# Range of the Dirac formula for Landau levels on a honeycomb lattice

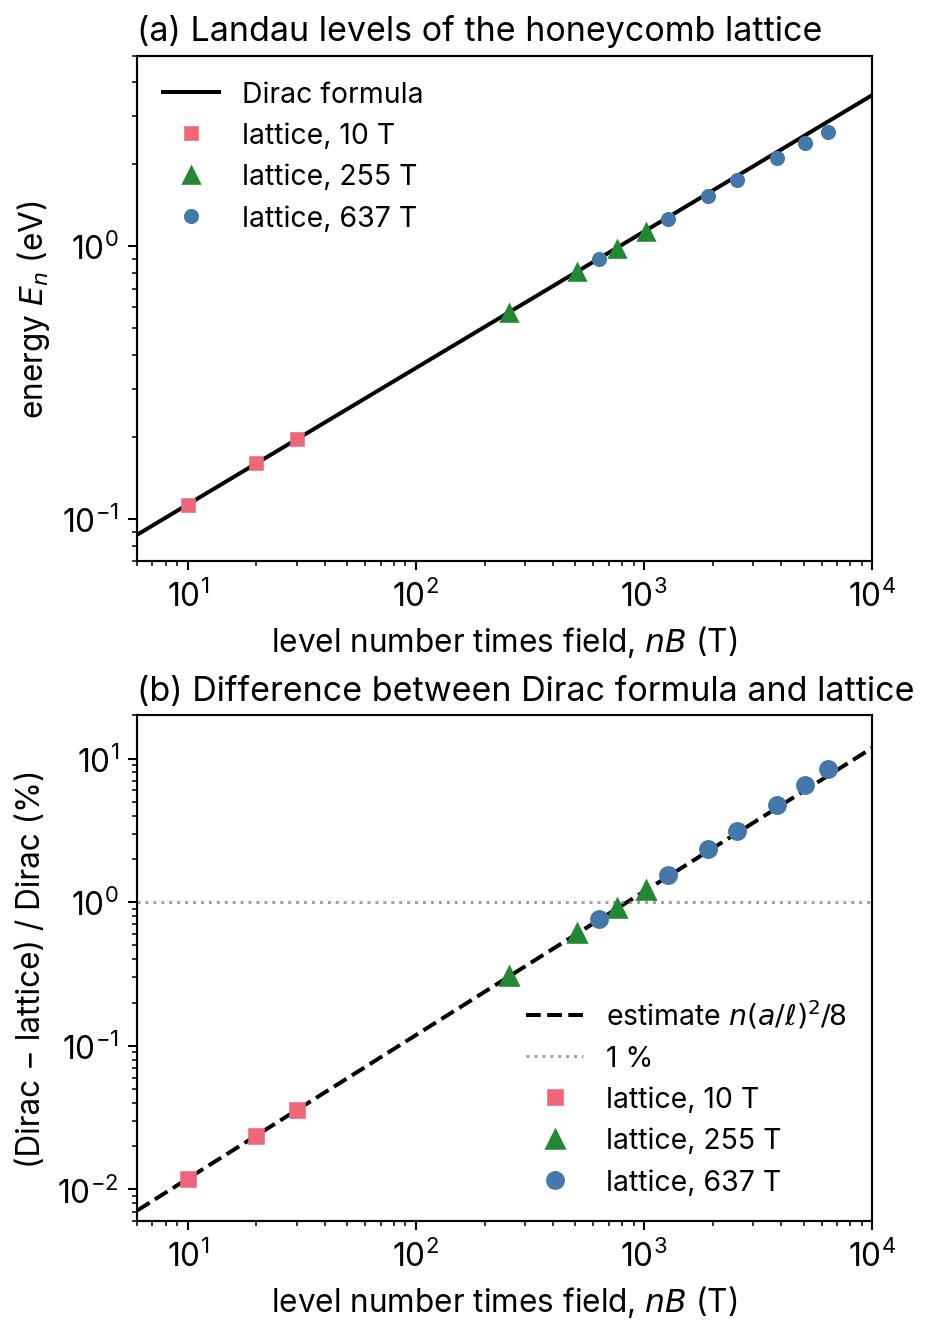

**Figure 1. Landau levels from the Dirac formula and from the full lattice.** (a) Energy of level $n$ in a magnetic field $B$, plotted against the product $nB$. Line: Dirac formula. Symbols: numerical solution of a honeycomb lattice with electron hopping between nearest neighbours only (hopping energy $t=3$ eV, lattice constant $a=0.25$ nm, round values close to those of graphene). Levels 1 to 3 are shown at 10 T, 1 to 4 at 255 T, and a selection from 1 to 10 at 637 T. (b) Amount by which the Dirac formula exceeds the lattice energy, in per cent of the Dirac value. Dashed: leading estimate, with magnetic length $\ell=\sqrt{\hbar/(eB)}$. Dotted: 1 % error. All axes are logarithmic.

A magnetic field restricts electrons in a plane to separate energies, the Landau levels. For a honeycomb lattice, the Dirac formula gives them as $E_n=v\sqrt{2e\hbar Bn}$, where $e$ is the elementary charge and $v$ a constant speed. It treats the electron's energy as strictly proportional to its momentum, measured from a corner of the allowed momentum range. We tested this against the lattice itself, using two very strong fields to bring the deviations into view. In Fig. 1b, the number of triangles below the dotted line is the number of levels at 255 T that the formula gives to within 1 %. The same count for the circles gives a different number at 637 T. Yet when the last level to pass and the first to fail are located in Fig. 1a, both fields place the limit near the same energy, about 1 eV. At 10 T, dividing the value of $nB$ where the dashed and dotted lines cross by the field shows that roughly 80 levels lie within the limit. This last count relies on the dashed estimate, which the computed points at the stronger fields support around the crossing.

The slopes explain why the limit is an energy. In Fig. 1b the error rises by one decade for each decade of $nB$, whereas the energy in Fig. 1a rises by only half a decade. The error therefore grows as the square of the energy. Combining the dashed estimate with the Dirac formula, for which $E^2=\tfrac32t^2n(a/\ell)^2$, removes the field altogether:

$$\text{relative error}\approx\frac{n}{8}\left(\frac{a}{\ell}\right)^2=\frac{E^2}{12\,t^2}.$$

An error of 1 % corresponds to $E=\sqrt{0.12}\,t\approx0.35\,t$, or 1.0 eV, as found from the symbols. The physical reason is that the field selects orbits by the area they enclose in momentum space, and this area is proportional to $nB$. On the lattice, energy rises less steeply with enclosed area than the Dirac formula assumes, so each selected orbit has a slightly lower energy. A high level in a weak field and a low level in a strong field can thus have nearly the same error. The rule itself begins to drift at the upper right of Fig. 1b, where the last circles lie slightly above the dashed line: there the true error is about a tenth larger than estimated. For this lattice model, the Dirac formula is good to 1 % up to about one third of the hopping energy, and to 5 % up to about 2 eV. In a real material, hopping to second neighbours adds a shift that fades more slowly as the field is reduced, so the errors near 0.01 % at the lower left describe the model and not the accuracy to expect in graphene.